# Urbach–Martienssen tail from momentarily localised excitons

## Result

Thermal lattice fluctuations that momentarily bind an exciton at one site give, below the exciton band, the absorption coefficient

$$\alpha(E)=\alpha_0\,\exp\!\left[-\frac{\sigma(T)\,(E_0-E)}{kT}\right],\qquad \sigma(T)=\sigma_0\,\frac{2kT}{\hbar\omega}\tanh\frac{\hbar\omega}{2kT},\qquad \sigma_0=\frac{s}{g},\quad g=\frac{E_{LR}}{B}. \tag{1}$$

Here $E$ is the photon energy, $B$ the half-width of the exciton band, $E_{LR}$ the lattice relaxation energy of an exciton held on one site, and $\omega$ the phonon frequency. For the band and the one-site fluctuations specified below,

$$s=\frac{3\sqrt3}{8},\qquad E_0=E_b+\left(1-\frac{\sqrt3}{2}\right)B, \tag{2}$$

where $E_b$ is the bottom of the exciton band. Numerically, $s$ = 0.650. The exponent in (1) is the tangent to the full exponent at its inflection point,

$$E_i=E_b-\left(\frac{2}{\sqrt3}-1\right)B, \tag{3}$$

so the two differ first in third order in $E-E_i$.

The prefactor $\alpha_0$ varies with energy. With its variation included, the logarithmic slope at $E_i$ is

$$\left.\frac{d\ln\alpha}{dE}\right|_{E_i}=\frac{\sigma(T)}{kT}+\frac{6+2\sqrt3}{B}. \tag{4}$$

A small $\sigma_0$ signals self-trapping: if $\sigma_0<4/(3\sqrt3)$, that is, below 0.770, a self-trapped exciton has lower adiabatic energy than the free exciton.

## Premises and conventions

1. The crystal has $N$ equivalent sites, $N$ large. The exciton band is centred at $E_c$ and extends from $E_b=E_c-B$ to $E_c+B$. Its density of states per site, with $x$ the energy measured from $E_c$, is semi-elliptic:
$$\rho(x)=\frac{2}{\pi B^2}\sqrt{B^2-x^2}.$$
It rises as the square root of the energy above $E_b$, the form of a parabolic band edge in three dimensions.
2. Light creates excitons of wavevector $k=0$, and this state lies at $E_b$.
3. Each site carries an independent harmonic oscillator with mass-weighted coordinate $Q$ and potential energy $\omega^2Q^2/2$. An exciton on the site has its energy lowered by $v=\gamma Q$.
4. The lattice is frozen during absorption, and $Q$ has its thermal distribution in the electronic ground state.
5. In the tail, one site at a time has a binding fluctuation and the other sites are at $Q=0$. The contributions of the $N$ possible sites add.
6. $E_c$, $B$, $\gamma$ and $\omega$ do not depend on temperature.

The bound level is written $E=E_c-z$ with $z>B$. Its depth below the band is $\varepsilon=z-B=E_b-E$, and $r=\sqrt{z^2-B^2}$.

## Proof

### Step 1: the distribution of site energies

With the exciton held on one site, the energy $\omega^2Q^2/2-\gamma Q$ has its minimum $-\gamma^2/(2\omega^2)$. Hence

$$E_{LR}=\frac{\gamma^2}{2\omega^2}.$$

The coordinate of a harmonic oscillator in thermal equilibrium has a Gaussian distribution. Its mean potential energy is half its mean total energy, so

$$\frac{\omega^2\langle Q^2\rangle}{2}=\frac{\hbar\omega}{4}\coth\frac{\hbar\omega}{2kT}.$$

The variance of $v$ is therefore

$$D^2=\gamma^2\langle Q^2\rangle=2E_{LR}\,kT^*,\qquad kT^*=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT}, \tag{5}$$

and its probability density is $P(v)=e^{-v^2/2D^2}/(\sqrt{2\pi}\,D)$.

### Step 2: the fluctuation needed to bind at a given energy

Let site 0 be lowered by $v$, and let $x_k$ be the band energy measured from $E_c$. With $\psi_0$ the amplitude on site 0, the Schrödinger equation in the wavevector basis is

$$(z+x_k)\,\psi_k=\frac{v\,\psi_0}{\sqrt N}. \tag{6}$$

Dividing by $z+x_k$ and using $\psi_0=N^{-1/2}\sum_k\psi_k$ gives

$$1=v\,G(z),\qquad G(z)=\frac1N\sum_k\frac{1}{z+x_k}=\int_{-B}^{B}\frac{\rho(x)\,dx}{z+x}.$$

Put $x=-B\cos\theta$. Then

$$G=\frac2\pi\int_0^\pi\frac{\sin^2\theta\,d\theta}{z-B\cos\theta}.$$

The identity $B^2\sin^2\theta=(z-B\cos\theta)(z+B\cos\theta)-r^2$ and the standard integral $\int_0^\pi d\theta/(z-B\cos\theta)=\pi/r$ yield

$$G=\frac{2}{\pi B^2}\left(\pi z-\pi r\right)=\frac{2(z-r)}{B^2}=\frac{2}{z+r}.$$

Thus

$$v=\frac{z+r}{2},\qquad z=v+\frac{B^2}{4v},\qquad v>\frac B2. \tag{7}$$

The last inequality is the threshold for binding. Differentiation, with $dr/dz=z/r$, gives

$$v'\equiv\frac{dv}{dz}=\frac12\left(1+\frac zr\right)=\frac vr. \tag{8}$$

### Step 3: the optical weight of the bound state

Normalisation of (6) requires

$$1=\sum_k|\psi_k|^2=v^2|\psi_0|^2\,\frac1N\sum_k\frac{1}{(z+x_k)^2}=-v^2|\psi_0|^2\,G'(z).$$

Since $G=1/v$, one has $-G'=v'/v^2$, and so $|\psi_0|^2=1/v'$. At $k=0$, $z+x_k=z-B=\varepsilon$. Equation (6) then gives the fraction of the $k=0$ oscillator strength carried by the bound state:

$$|\psi_{k=0}|^2=\frac{v^2}{N\,v'\,\varepsilon^2}.$$

A given site binds at a level in $dz$ with probability $P(v)\,v'\,dz$. Summing over the $N$ sites cancels both $N$ and $v'$. With $\mathcal A$ the constant that converts oscillator strength per unit energy into absorption,

$$\alpha(E)=\frac{\mathcal A}{\sqrt{2\pi}\,D}\left(\frac{v}{\varepsilon}\right)^2\exp\!\left(-\frac{v^2}{2D^2}\right). \tag{9}$$

### Step 4: the exponential stretch

Let $\Phi(z)=v^2$. From (8),

$$\Phi'=\frac{2v^2}{r},\qquad \Phi''=\frac{2v^2(2r-z)}{r^3}.$$

The second derivative vanishes at $z=2r$. With $r^2=z^2-B^2$ this gives

$$z_i=\frac{2B}{\sqrt3},\qquad r_i=\frac{B}{\sqrt3},\qquad v_i=\frac{\sqrt3\,B}{2},$$

which is the energy (3). The second derivative is negative for $z<z_i$ and positive for $z>z_i$, so $\Phi'$ has its minimum there. At this point

$$\Phi_i=\frac{3B^2}{4},\qquad \Phi_i'=\frac{3\sqrt3\,B}{2},\qquad \Phi_i'''=\frac{27\sqrt3}{2B}.$$

With $\delta=z-z_i$, the expansion is

$$v^2=\frac{3B^2}{4}+\frac{3\sqrt3\,B}{2}\,\delta+\frac{9\sqrt3}{4B}\,\delta^3+O(\delta^4). \tag{10}$$

The tangent reaches zero at

$$z_0=z_i-\frac{\Phi_i}{\Phi_i'}=\frac{2B}{\sqrt3}-\frac{B}{2\sqrt3}=\frac{\sqrt3\,B}{2}.$$

The corresponding energy is $E_0=E_c-\sqrt3B/2$, which is (2). Since $z-z_0=E_0-E$, the linear part of (10) turns the exponent of (9) into

$$-\frac{\Phi_i'(E_0-E)}{2D^2}=-\frac{3\sqrt3\,B}{8E_{LR}}\,\frac{E_0-E}{kT^*}=-\frac{s}{g}\,\frac{E_0-E}{kT^*}.$$

Finally, $\sigma/kT=\sigma_0/kT^*$ with $kT^*$ from (5) gives the stated $\sigma(T)$. This proves (1), with

$$\alpha_0=\frac{\mathcal A}{\sqrt{2\pi}\,D}\left(\frac v\varepsilon\right)^2.$$

### Step 5: the slope of the prefactor

By (8), $d\ln\alpha_0/dz=2/r-2/\varepsilon$. At the inflection point $\varepsilon_i=(2/\sqrt3-1)B$, so $2/\varepsilon_i=(6+4\sqrt3)/B$, while $2/r_i=2\sqrt3/B$. Because $dE=-dz$,

$$\left.\frac{d\ln\alpha_0}{dE}\right|_{E_i}=\frac{6+2\sqrt3}{B},$$

which proves (4). If the total slope is written as $s_{\rm loc}/(g\,kT^*)$, then $g\,kT^*=D^2/(2B)$ gives

$$s_{\rm loc}=\frac{3\sqrt3}{8}+(3+\sqrt3)\,\frac{D^2}{B^2}. \tag{11}$$

Thus $s_{\rm loc}\to s$ as $D/B\to0$: in this limit the exponent determines the slope. At finite $D/B$, a plot of the total slope at $E_i$ against $1/kT^*$ is a straight line with gradient $\sigma_0$ and intercept $(6+2\sqrt3)/B$.

### Step 6: the link to self-trapping

A distortion of one site costs the lattice energy $\omega^2Q^2/2=v^2/(4E_{LR})$ and lowers the exciton by $\varepsilon=v+B^2/(4v)-B$, from (7). Relative to a free exciton at $E_b$ in the undistorted lattice, the adiabatic energy is, with $y=v/B$,

$$\frac{U}{B}=\frac{y^2}{4g}-\frac{(2y-1)^2}{4y},\qquad y>\frac12. \tag{12}$$

It is negative when $g>y^3/(2y-1)^2$. The right-hand side is smallest where $3/y=4/(2y-1)$, that is, at $y=3/2$, and its value there is $27/32$. Hence $g>27/32$ suffices for a self-trapped state below the free exciton. Distortions of further sites can lower the minimum further, so they preserve this conclusion. With $\sigma_0=s/g$, the condition becomes

$$\sigma_0<\frac{3\sqrt3}{8}\cdot\frac{32}{27}=\frac{4}{3\sqrt3}.$$

## Numerical illustration: KBr absorption edge

The compiled band gap of KBr is 7.4 eV (listed by Aguado 1998). The model parameters are assumed: exciton binding energy 0.7 eV, half-width $B$ = 0.8 eV, relaxation energy $E_{LR}$ = 0.9 eV and phonon energy $\hbar\omega$ = 15 meV. The temperature is 300 K.

The gap minus the binding energy places the band bottom at $E_b$ = 6.70 eV. Equations (2) and (3) give $E_0$ = 6.807 eV and $E_i$ = 6.576 eV. The remaining quantities follow in order:

| Quantity | Model value |
|---|---:|
| $g=E_{LR}/B$ | 1.12 |
| $\sigma_0=s/g$ | 0.577 |
| $kT^*$ | 26.6 meV |
| $D$ | 0.219 eV |
| $\sigma(T)$ | 0.562 |
| $\sigma(T)/kT$ | 21.7 eV$^{-1}$ |
| total slope at $E_i$, from (4) | 33.6 eV$^{-1}$ |
| $s_{\rm loc}$, from (11) | 1.00 |

From $E_i$ to an energy 50 meV lower, the exponential in (1) falls by a factor 2.96. The absorption (9), which includes the variation of $\alpha_0$, falls by the larger factor 4.82.

The exponential in (1) stays close to the full factor $e^{-v^2/2D^2}$ around $E_i$, whereas the absorption (9) is steeper because its prefactor also varies. The three are plotted against photon energy, each divided by its value at $E_i$, for $B$ = 0.8 eV, $E_{LR}$ = 0.9 eV, $\hbar\omega$ = 15 meV and $T$ = 300 K.

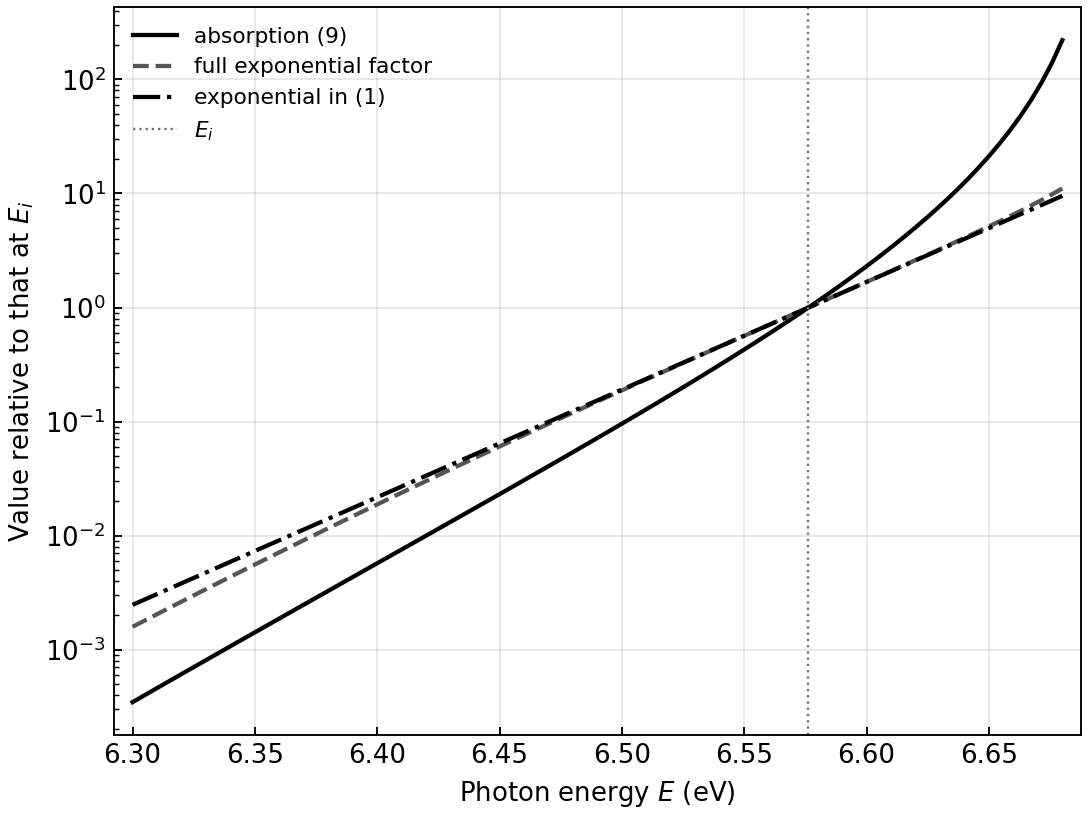

The value of $\sigma_0$ lies below $4/(3\sqrt3)$, so the model exciton self-traps. Minimising (12) puts the one-site self-trapped state 0.191 eV below the free exciton.